\section*{Footprint of a Gaussian beam on a finite sample}

I work in the incidence plane, which contains the beam axis and the surface normal. The coordinate $x$ runs along the surface in the forward direction of the beam, and $n$ runs along the outward normal. The grazing angle $\theta$ is measured from the surface, with $0<\theta\le 90^\circ$. The coordinate $z$ is the offset of a ray from the beam axis, measured in the incidence plane and perpendicular to the beam.

My premises for all the problems are these. The rays are parallel. The top surface is flat and has length $L$ along $x$. In the direction normal to the incidence plane, every ray lies within the width of the sample. ``Intercepted'' means that a ray lands on the top surface; a ray that hits the front side face counts as missed.

\subsection*{Problem 1. Which rays land on the sample?}

The beam axis passes through the centre of the top surface. Find where the ray with offset $z$ meets the surface plane, and the range of $z$ that the sample intercepts.

\textbf{Solution.} In components $(x,n)$ the beam travels along $(\cos\theta,-\sin\theta)$, and the offset is measured along $(\sin\theta,\cos\theta)$. With $\ell$ the path length along the ray, its points are
\begin{equation}
x=z\sin\theta+\ell\cos\theta,\qquad n=z\cos\theta-\ell\sin\theta .
\label{ray}
\end{equation}
The ray reaches $n=0$ at $\ell=z\cos\theta/\sin\theta$. I insert this in the first component:
\begin{equation}
x=z\,\frac{\sin^2\theta+\cos^2\theta}{\sin\theta}=\frac{z}{\sin\theta}.
\label{map}
\end{equation}
The centred sample covers $|x|\le L/2$, so it intercepts the rays with
\begin{equation}
|z|\le a,\qquad a=\frac{L\sin\theta}{2}.
\label{window}
\end{equation}
Seen along the beam, the sample is therefore a slit of full opening $L\sin\theta$.

\subsection*{Problem 2. The intercepted fraction}

The intensity, integrated over the direction normal to the incidence plane, has a Gaussian profile in $z$ with standard deviation $s$. Normalised to unit total power it is
\begin{equation}
p(z)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-z^2/(2s^2)} .
\label{profile}
\end{equation}
Find the intercepted fraction $f$ of the beam power. Then find the distribution of the power along the surface plane and check that it gives the same $f$.

\textbf{Solution.} I integrate the profile over the window \eqref{window} and substitute $z=\sqrt2\,s\,y$:
\begin{equation}
f=\int_{-a}^{a}p(z)\,dz=\frac{2}{\sqrt\pi}\int_0^{a/(\sqrt2 s)}e^{-y^2}dy
=\operatorname{erf}\!\left(\frac{a}{\sqrt2\,s}\right).
\end{equation}
With $a=L\sin\theta/2$ this becomes
\begin{equation}
f=\operatorname{erf}\!\left(\frac{L\sin\theta}{2\sqrt2\,s}\right).
\label{main}
\end{equation}
The width $s$ belongs to the intensity, not to the field amplitude, and it is taken within the incidence plane.

For the surface distribution I use \eqref{map}, which gives $dz=\sin\theta\,dx$. The power per unit length along $x$, as a fraction of the total, is
\begin{equation}
E(x)=\sin\theta\;p(x\sin\theta)
=\frac{\sin\theta}{\sqrt{2\pi}\,s}\,e^{-x^2\sin^2\theta/(2s^2)} .
\label{surface}
\end{equation}
This is a Gaussian of standard deviation $s/\sin\theta$. Its integral over $|x|\le L/2$ returns \eqref{main}, because the substitution $z=x\sin\theta$ carries the limits $\pm L/2$ into $\pm a$. The footprint is stretched by $1/\sin\theta$, while the power per unit length at its centre falls by $\sin\theta$.

\subsection*{Problem 3. Small angles, and a comparison with a flat beam}

Write $u=a/s=L\sin\theta/(2s)$, so that $f=\operatorname{erf}(u/\sqrt2)$. Find a linear law for small $u$ with a bound on its error. Then compare $f$ with the fraction for a flat-topped beam that has the same total power and the same peak intensity.

\textbf{Solution.} In terms of $u$,
\begin{equation}
f=\sqrt{\frac2\pi}\int_0^u e^{-t^2/2}\,dt .
\label{fu}
\end{equation}
For $t>0$ the integrand satisfies $1-t^2/2<e^{-t^2/2}<1$. Integration gives
\begin{equation}
\sqrt{\frac2\pi}\,u\left(1-\frac{u^2}{6}\right)<f<\sqrt{\frac2\pi}\,u .
\label{bounds}
\end{equation}
The linear law is thus
\begin{equation}
f\simeq\sqrt{\frac2\pi}\,u=\frac{L\sin\theta}{\sqrt{2\pi}\,s},
\end{equation}
and the true fraction falls below it by less than the relative amount $u^2/6$.

A flat beam with unit power and the peak value $p(0)$ has the full width $w=1/p(0)=\sqrt{2\pi}\,s$. The slit of opening $L\sin\theta$ passes the fraction
\begin{equation}
f_{\rm flat}=\min\!\left(1,\frac{L\sin\theta}{\sqrt{2\pi}\,s}\right)
=\min\!\left(1,\sqrt{\frac2\pi}\,u\right).
\label{flat}
\end{equation}
By \eqref{bounds}, and because $f<1$ for finite $u$, the Gaussian fraction lies below the flat one for every $u>0$.

The gap $f_{\rm flat}-f$ has the slope $\sqrt{2/\pi}\,(1-e^{-u^2/2})>0$ up to the corner at $u=\sqrt{\pi/2}$. Beyond the corner its slope is $-\sqrt{2/\pi}\,e^{-u^2/2}<0$. The gap is therefore largest at the corner, where
\begin{equation}
f_{\rm flat}-f=1-\operatorname{erf}\!\left(\frac{\sqrt\pi}{2}\right)=0.210 .
\end{equation}
At the angle where the flat-beam formula first reports full interception, the Gaussian beam still loses this fraction of its power.

The gap $f_{\rm flat}-f$ is largest at the corner $u=\sqrt{\pi/2}$, as the plot of both fractions against $u$ shows for beams of equal total power and equal peak intensity. The two curves start together along the linear law and separate towards the corner. Beyond it they close up again, as the Gaussian fraction approaches 1 from below.

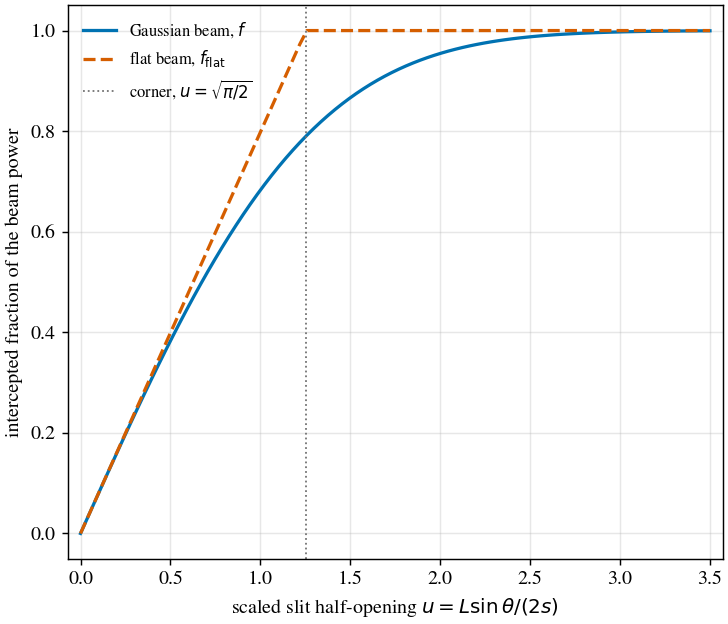

\subsection*{Problem 4. Correcting a reflectivity reading}

The detector records the power $I_0$ of the direct beam with the sample removed, and the power $I$ of the reflected beam. It collects all of the specular beam and none of the power that misses the sample. The specular reflectivity $R$ is the same over the whole surface. Find $R$, and find how small errors in $L$, $s$ and $\theta$ enter through the footprint.

\textbf{Solution.} The surface receives $fI_0$ and reflects $RfI_0$, so
\begin{equation}
R=\frac{I}{I_0\,f}.
\label{corr}
\end{equation}
From \eqref{fu}, $df/du=\sqrt{2/\pi}\,e^{-u^2/2}$. I define the logarithmic slope
\begin{equation}
g(u)=\frac{d\ln f}{d\ln u}
=\sqrt{\frac2\pi}\,\frac{u\,e^{-u^2/2}}{\operatorname{erf}(u/\sqrt2)} .
\label{g}
\end{equation}
Since $u=L\sin\theta/(2s)$, at a fixed reading $I/I_0$ the inferred reflectivity changes by
\begin{equation}
\frac{dR}{R}=g\left(\frac{ds}{s}-\frac{dL}{L}-\cot\theta\,d\theta\right),
\label{error}
\end{equation}
with $d\theta$ in radians. An overestimated beam width makes $R$ too large; an overestimated sample length or angle makes it too small.

To see the range of $g$, I put $t=uy$ in \eqref{fu} and divide by $\sqrt{2/\pi}\,u\,e^{-u^2/2}$:
\begin{equation}
\frac1g=\int_0^1 e^{u^2(1-y^2)/2}\,dy .
\label{ginv}
\end{equation}
The right side equals 1 at $u=0$ and grows with $u$. Hence $g$ falls steadily from 1 as $u$ increases. To first order, a relative error in $s$ or $L$ never enters $R$ magnified, and it matters most at small angles.

\subsection*{Problem 5. What does ``centred'' demand?}

The sample surface now sits a height $h$ above its aligned position, and the sample centre is shifted by $d$ along $x$. Find the new fraction and its leading change.

\textbf{Solution.} I set $n=h$ in \eqref{ray}. Then $\ell=(z\cos\theta-h)/\sin\theta$, and the ray lands at
\begin{equation}
x=\frac{z-h\cos\theta}{\sin\theta}.
\end{equation}
The condition $|x-d|\le L/2$ becomes
\begin{equation}
|z-\delta|\le a,\qquad \delta=h\cos\theta+d\sin\theta .
\label{delta}
\end{equation}
The slit keeps its opening, and its centre moves by $\delta$. The fraction is
\begin{equation}
f(\delta)=\int_{\delta-a}^{\delta+a}p\,dz
=\frac12\left[\operatorname{erf}\frac{a+\delta}{\sqrt2\,s}
+\operatorname{erf}\frac{a-\delta}{\sqrt2\,s}\right].
\label{offset}
\end{equation}
Its derivative is $f'(\delta)=p(a+\delta)-p(a-\delta)$. For $\delta>0$ it is negative, since $a+\delta>|a-\delta|$ and $p$ decreases with distance from the axis. As $f$ is even in $\delta$, the centred position gives the maximum.

The second derivative at the maximum is $2p'(a)=-2a\,p(a)/s^2$. From \eqref{g}, $2a\,p(a)=g\,f(0)$, so to second order
\begin{equation}
\frac{f(\delta)}{f(0)}\simeq1-\frac{g}{2}\,\frac{\delta^2}{s^2}.
\label{loss}
\end{equation}
The slope $g$ that governs the errors of width and length also governs the loss by misalignment. Equation \eqref{delta} adds a practical equivalence: a height error $h$ acts like a shift $h\cot\theta$ along the surface.

\subsection*{Problem 6. A sapphire piece at grazing incidence}

A sapphire piece has $L=5$~mm along the beam. The beam has $s=30$~$\mu$m, and the grazing angle is $0.5^\circ$.

(a) Find the intercepted fraction and the correction factor.

(b) A made-up reading gives $I/I_0=0.5\%$. Find $R$, and its change if the value entered for $s$ is raised by $5\%$ or the angle entered is too large by $0.01^\circ$.

(c) Find the loss for a height error of 10~$\mu$m.

(d) Find the angle at which the piece intercepts $99\%$ of the beam.

\textbf{Solution.} (a) The slit opening is $L\sin\theta=43.6$~$\mu$m, which gives $u=0.727$. Equation \eqref{main} then yields
\begin{equation}
f=\operatorname{erf}\!\left(\frac{u}{\sqrt2}\right)=0.533,\qquad \frac1f=1.88.
\end{equation}
The remaining $46.7\%$ of the power misses the top surface. On the surface plane the footprint has the standard deviation $s/\sin\theta=3.44$~mm, which exceeds the half-length of the piece. The linear law would give 0.580, above $f$ as \eqref{bounds} requires.

No property of sapphire has entered: within my premises, $f$ depends on $L\sin\theta/s$ alone. The material acts through $R$.

The same formulas at four angles, with the same $L$ and $s$, give this table:

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ (degrees) & $u$ & $f$ & $f_{\rm flat}$ & $1/f$\\
\hline
0.25 & 0.364 & 0.284 & 0.290 & 3.523\\
0.50 & 0.727 & 0.533 & 0.580 & 1.877\\
1.00 & 1.454 & 0.854 & 1.000 & 1.171\\
2.00 & 2.908 & 0.996 & 1.000 & 1.004\\
\hline
\end{tabular}
\end{center}

(b) Equation \eqref{corr} gives $R=0.938\%$. The logarithmic slope is $g=0.836$. By \eqref{error}, the larger $s$ raises $R$ by the relative amount $4.18\%$ to first order; evaluating \eqref{main} again with the larger $s$ gives $4.20\%$. The angle error lowers the inferred $R$ by $1.67\%$ to first order. This last figure covers the footprint correction at a fixed reading.

(c) For $h=10$~$\mu$m and $d=0$, the slit centre moves by $\delta=h\cos\theta=10.0$~$\mu$m. The full expression \eqref{offset} gives $f=0.509$, a relative loss of $4.54\%$; the quadratic estimate \eqref{loss} gives $4.64\%$. The equivalent shift along the surface is $h\cot\theta=1.15$~mm.

(d) I solve $\operatorname{erf}(u/\sqrt2)=0.99$ and find $u=2.58$. The angle follows from
\begin{equation}
\sin\theta=\frac{2su}{L},\qquad \theta=1.77^\circ .
\end{equation}
Since $f$ increases with $\theta$, the piece intercepts at least this fraction from that angle up to $90^\circ$. At the working angle of $0.5^\circ$ the reading has to be multiplied by $1/f=1.88$ to give the reflectivity.